On-axis stray-field compensation of a reference stack

Student: I have a reference stack with two opposite magnetic layers. Opposite and equal moments cancel, so I make the moments equal and I am done. What is left to calculate?

Lecturer: The distances. One layer is closer to the free layer than the other. Let us state a problem that puts a number on it.

PROBLEM

Lecturer: A model tunnel junction is a circular pillar of diameter D = 30 nm. From top to bottom it contains:

- a free layer, thickness tf = 1.6 nm
- a tunnel barrier, thickness tb = 1.0 nm
- layer 1, a Co/Ni reference layer, thickness t1 = 2.4 nm
- a nonmagnetic spacer, thickness ts = 0.8 nm
- layer 2, a second Co/Ni layer, thickness t2, to be found, below 10 nm

Layer 1 is magnetised up and layer 2 down, each uniformly and rigidly. The magnitudes are assumed: M1 = 800 kA/m and M2 = 650 kA/m, averaged over the Co and Ni sublayers. All layers are coaxial and have the radius R = D/2. "Stray field" means the field B of layers 1 and 2 together, without the free layer's own contribution. Up is positive.

(a) Treat each reference layer as a thin disc at its midplane. Which t2 makes the stray field vanish at the centre of the free layer?
(b) What field would remain there if the two moments were made equal instead?
(c) What field does an error of 0.1 nm in t2 produce there, to first order?
(d) How does the answer to (a) change when the layers keep their full thickness?
(e) With t2 from (a), what is the vertical stray field at ρ = 7.5 nm from the axis in the free layer's midplane, and what is its mean over that midplane?

SOLUTION

Student: Before any formula: a layer is full of atomic moments. What do I integrate over?

Lecturer: Over its bound currents. A body with magnetisation M produces the same B as a surface current K = M × n, with n the outward normal, plus a volume current curl M. Uniform magnetisation has zero curl inside, so the volume part vanishes. What does K do on the flat faces?

Student: There M is parallel to n, so K = 0. On the rim, n points radially and K runs around the disc with magnitude M.

Lecturer: The rim has height t, so the total current is I = M t. A thin disc is therefore a current loop of radius R carrying I = M t. Now apply the Biot–Savart law. Put the loop in the plane z = 0 and the field point at (ρ, 0, z). A loop element at angle φ and the vector from it to the field point are

dl = R dφ (−sin φ, cos φ, 0)
r = (ρ − R cos φ, −R sin φ, z)

The vertical component of dl × r is R(R − ρ cos φ) dφ, and r² = R² + ρ² + z² − 2Rρ cos φ. The integrand is even in φ, so the full circle is twice the half circle:

B_z(ρ, z) = μ0 M t h(ρ, z)

h(ρ, z) = (1/2π) ∫ from 0 to π of R(R − ρ cos φ) dφ / (R² + ρ² + z² − 2Rρ cos φ)^(3/2)

Student: You want the field on the axis. Why carry ρ along?

Lecturer: Part (e) needs it. For parts (a) to (c) set ρ = 0. The integrand is then constant and the integral gives a factor π:

B_z(0, z) = μ0 M t R² / [2 (R² + z²)^(3/2)]

Student: Field lines leave the top of a magnet and come back down outside. Could the sign flip on the axis at some height?

Lecturer: Read it off the formula. Every factor is positive apart from the sign of M, and z enters as a square. On the axis the field points along the disc's magnetisation, above it and below it, at every height. Two opposite discs therefore give opposite contributions at our point. With M1 and M2 as magnitudes, the sum is

B = (μ0 R²/2) [M1 t1/(R² + z1²)^(3/2) − M2 t2/(R² + z2²)^(3/2)]

Here z1 and z2 are the distances from the free-layer centre to the two midplanes. Setting B = 0 gives

M1 t1/(M2 t2) = [(R² + z1²)/(R² + z2²)]^(3/2)

Student: I would have used dipoles. The axial field of a dipole falls as 1/z³, so the ratio should be (z1/z2)³. Your formula disagrees.

Lecturer: It agrees in the limit R → 0 at fixed distances, where the bracket becomes z1²/z2². Our radius is on the other side of that limit. Work out the distances.

Student: R = 30 nm / 2 = 15 nm. To the middle of layer 1 I cross half the free layer, the barrier and half of layer 1:

z1 = tf/2 + tb + t1/2 = 0.800 nm + 1.0 nm + 1.20 nm = 3 nm

To the middle of layer 2 I cross half the free layer, the barrier, all of layer 1, the spacer and half of layer 2. But I do not know t2, so I do not know z2, and I need z2 to find t2. That is circular.

Lecturer: It is one equation with one unknown. Separate the known part. The upper face of layer 2 lies at the distance

s = tf/2 + tb + t1 + ts = 5 nm

and z2 = s + t2/2. Insert this into the condition:

t2 = (M1 t1/M2) [(R² + (s + t2/2)²)/(R² + z1²)]^(3/2)

Student: An equation like that can have several roots. How do I know that I have the right one?

Lecturer: Call the left side minus the right side F(t2). The function (R² + z²)^(3/2) has the second derivative 3(R² + 2z²)/(R² + z²)^(1/2) with respect to z, which is positive. Since z2 is linear in t2, the right side is convex and F is concave. At t2 = 0, F is negative. At t2 = 10 nm, F = 5.17 nm, which is positive. A concave function that starts negative and ends positive crosses zero once in between. So the allowed range contains one root.

Student: Then the numbers. The prefactor is

M1 t1 = 800 kA/m × 2.4 nm = 1.92 mA
M1 t1/M2 = 1.92 mA / (650 kA/m) = 2.95 nm

and R² + z1² = 225 nm² + 9 nm² = 234 nm². Solving for the root numerically gives

t2 = 3.70 nm
z2 = 5 nm + 1.85 nm = 6.85 nm

Lecturer: Put it back into the condition.

Student: M2 t2 = 650 kA/m × 3.70 nm = 2.41 mA. The left side is 1.92 mA / 2.41 mA = 0.798. On the right, R² + z2² = 272 nm², and

(234 nm² / 272 nm²)^(3/2) = 0.798

They agree. The dipole ratio at the same distances would have been (z1/z2)³ = 0.0840, so my shortcut fails here.

Lecturer: That settles (a). What are the two fields that cancel?

Student: For layer 1,

B1 = μ0 M1 t1 R² / [2 (R² + z1²)^(3/2)] = μ0 × 1.92 mA × 225 nm² / [2 × (234 nm²)^(3/2)] = 75.8 mT

and layer 2 supplies −75.8 mT. But I still object. The stack now has a net moment. Layer 2 has more moment than layer 1. Surely that is worse than a balanced stack?

Lecturer: Worse for which quantity? The net moment sets the stack's field far away. You asked about a point close by. Part (b) compares the two choices there.

Student: Equal moments mean M2 t2 = M1 t1, so t2 = 2.95 nm, the prefactor from before. The midplane is then at z2 = 5 nm + 1.48 nm = 6.48 nm. Layer 2 gives

μ0 × 1.92 mA × 225 nm² / [2 × (267 nm²)^(3/2)] = 62.2 mT

pointing down. What remains is 75.8 mT − 62.2 mT = 13.6 mT, pointing up.

Lecturer: And the direction follows without numbers. With equal products M t, the layer with the smaller distance has the smaller denominator, so layer 1 wins. To restore the balance, the far layer needs the larger product.

Student: Fine. But t2 = 3.70 nm is a number from a calculator. If the layer comes out slightly thicker, is the compensation lost?

Lecturer: That is part (c). Keep the upper face of layer 2 fixed and let t2 grow. Two things happen to the magnitude B2: the moment rises, and the midplane moves away. Take the logarithm:

ln B2 = ln t2 − (3/2) ln(R² + z2²) + constant

Since dz2/dt2 = 1/2, differentiation gives

(1/B2) dB2/dt2 = 1/t2 − (3/2) z2/(R² + z2²)

Student: The first term is 1/(3.70 nm) = 0.270 nm⁻¹. The second is 1.5 × 6.85 nm / 272 nm² = 0.0378 nm⁻¹. The difference times B2 is

dB2/dt2 = 17.6 mT/nm

so an error of 0.1 nm produces 1.76 mT. If the layer is too thick, the extra field points down, because layer 2 is magnetised down.

Lecturer: Correct, to first order in the error.

Student: Now my main complaint. You call these discs thin, but layer 2 is 3.70 nm thick and its midplane is 6.85 nm away. Why should I trust a sheet at the midplane?

Lecturer: You need not take it on trust, because the full thickness can be integrated. Cut a layer into slices of height dz. Each is a loop with current M dz. If the layer extends from distance a to distance b, its field on the axis has the magnitude

B = (μ0 M R²/2) ∫ from a to b of dz/(R² + z²)^(3/2) = (μ0 M/2) [b/(R² + b²)^(1/2) − a/(R² + a²)^(1/2)]

The antiderivative is z/[R² (R² + z²)^(1/2)], which you can confirm by differentiating.

Student: Layer 1 runs from a = 1.80 nm to b = 4.20 nm and gives 75.64 mT. Layer 2 runs from 5 nm to 8.70 nm and gives 75.76 mT. So they do not cancel after all!

Lecturer: How much is left, and which way does it point?

Student: 0.12 mT, pointing down.

Lecturer: So layer 2 must become thinner. Solve for equal slab fields, with the upper face of layer 2 still at s. Adding slices to layer 2 adds contributions of one sign, so its field rises steadily with t2 and the root is unique. It is t2 = 3.694 nm, against 3.700 nm from the midplane rule. The shift is 0.0067 nm, smaller than the thickness error that you considered in (c). For this stack the midplane rule has passed its test, and (d) is done.

Student: Then the free layer sits in zero field.

Lecturer: Its centre does, in the thin-disc model. You have shown nothing about the rest of the layer. This is why we kept ρ.

Student: The two discs have the same radius. If they cancel in the middle, why not everywhere?

Lecturer: Because the profile h(ρ, z) depends on z. Matching the two profiles at ρ = 0 fixes one number, the ratio of the products M t. It does not make the profiles equal at other radii. Evaluate both loop integrals at ρ = 7.5 nm.

Student: Numerically, with the units in front:

layer 1: μ0 M1 t1 h(ρ, z1) = μ0 × 1.92 mA × 0.0366 nm⁻¹ = 88.4 mT, up
layer 2: μ0 M2 t2 h(ρ, z2) = μ0 × 2.41 mA × 0.0248 nm⁻¹ = 75.1 mT, down

The sum is 13.3 mT, up. So the near layer wins off the axis.

Lecturer: At this radius, yes. Now take the mean over the midplane of the free layer. A ring of radius ρ has the area 2πρ dρ, and the whole disc has πR², so

mean of h = (2/R²) ∫ from 0 to R of h(ρ, z) ρ dρ

Student: Why should I care about the mean, if the field varies from place to place?

Lecturer: Suppose that the free layer is uniformly magnetised with magnitude Mf, has the volume V, and is represented by its midplane. Its energy in the stray field is −Mf V times the mean of B_z when it points up, and the opposite when it points down. The two states differ in energy by 2 Mf V times the magnitude of that mean. The value at the centre does not enter by itself.

Where in the free layer's midplane do the two opposing fields still cancel? The plot shows their magnitudes from the axis to the rim, in the thin-disc model with t2 = 3.70 nm held fixed. The curves meet on the axis, but away from it layer 1's upward field is the larger one all the way to the rim.

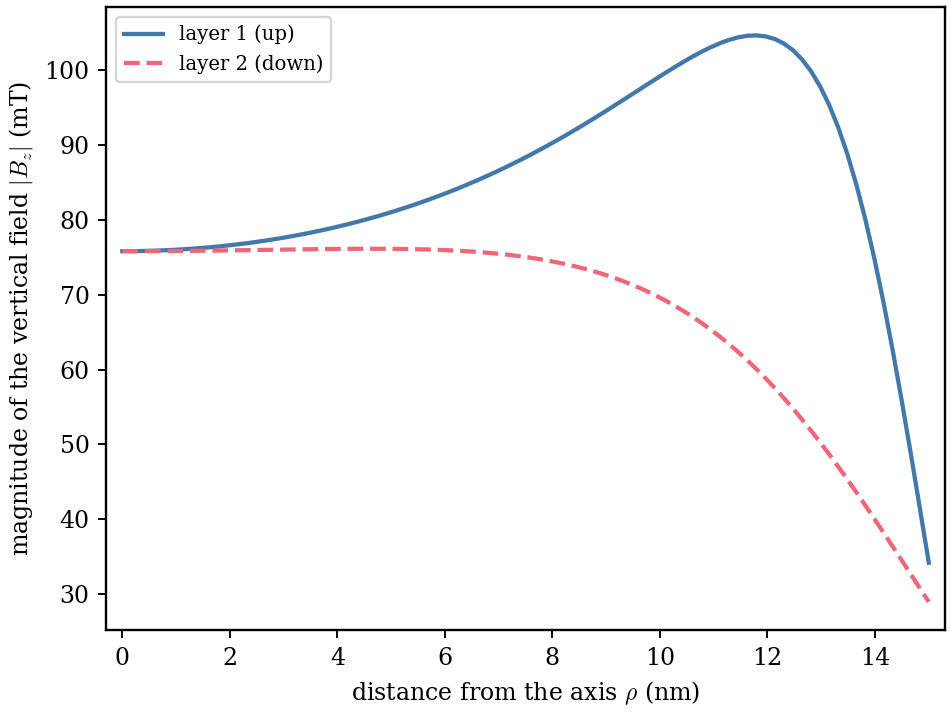

Student: Then I integrate over ρ as well:

layer 1: mean 87.8 mT, up
layer 2: mean 61.6 mT, down
sum: 26.1 mT, up

So the field is zero at the centre and the mean is not zero. Your compensation condition does not do what I wanted.

Lecturer: It does what it says: it cancels the axial field at one point. If you want a zero mean, the same superposition gives another condition. At the same distances z1 and z2, the ratio M1 t1/(M2 t2) must equal the mean of h at z2 divided by the mean of h at z1. What is that?

Student: 0.561, instead of 0.798 for the centre. So a zero mean asks for still more moment in layer 2.

Lecturer: Now collect the answers, and say which quantity each one belongs to.

Student:

(a) Thin discs, zero field at the centre: t2 = 3.70 nm.
(b) Equal moments instead: 13.6 mT remains at the centre, along layer 1's magnetisation.
(c) An error of 0.1 nm in t2: 1.76 mT at the centre.
(d) Full thickness, zero field at the centre: t2 = 3.694 nm.
(e) With t2 from (a): 13.3 mT at ρ = 7.5 nm, and a mean of 26.1 mT over the midplane, both along layer 1's magnetisation.

Lecturer: The fields belong to the model stack with its assumed magnetisations. The thicknesses in (a) and (d) depend on those magnetisations through the ratio M1/M2 alone: multiply both by the same factor and the two thicknesses stay as they are, while every field is multiplied by that factor.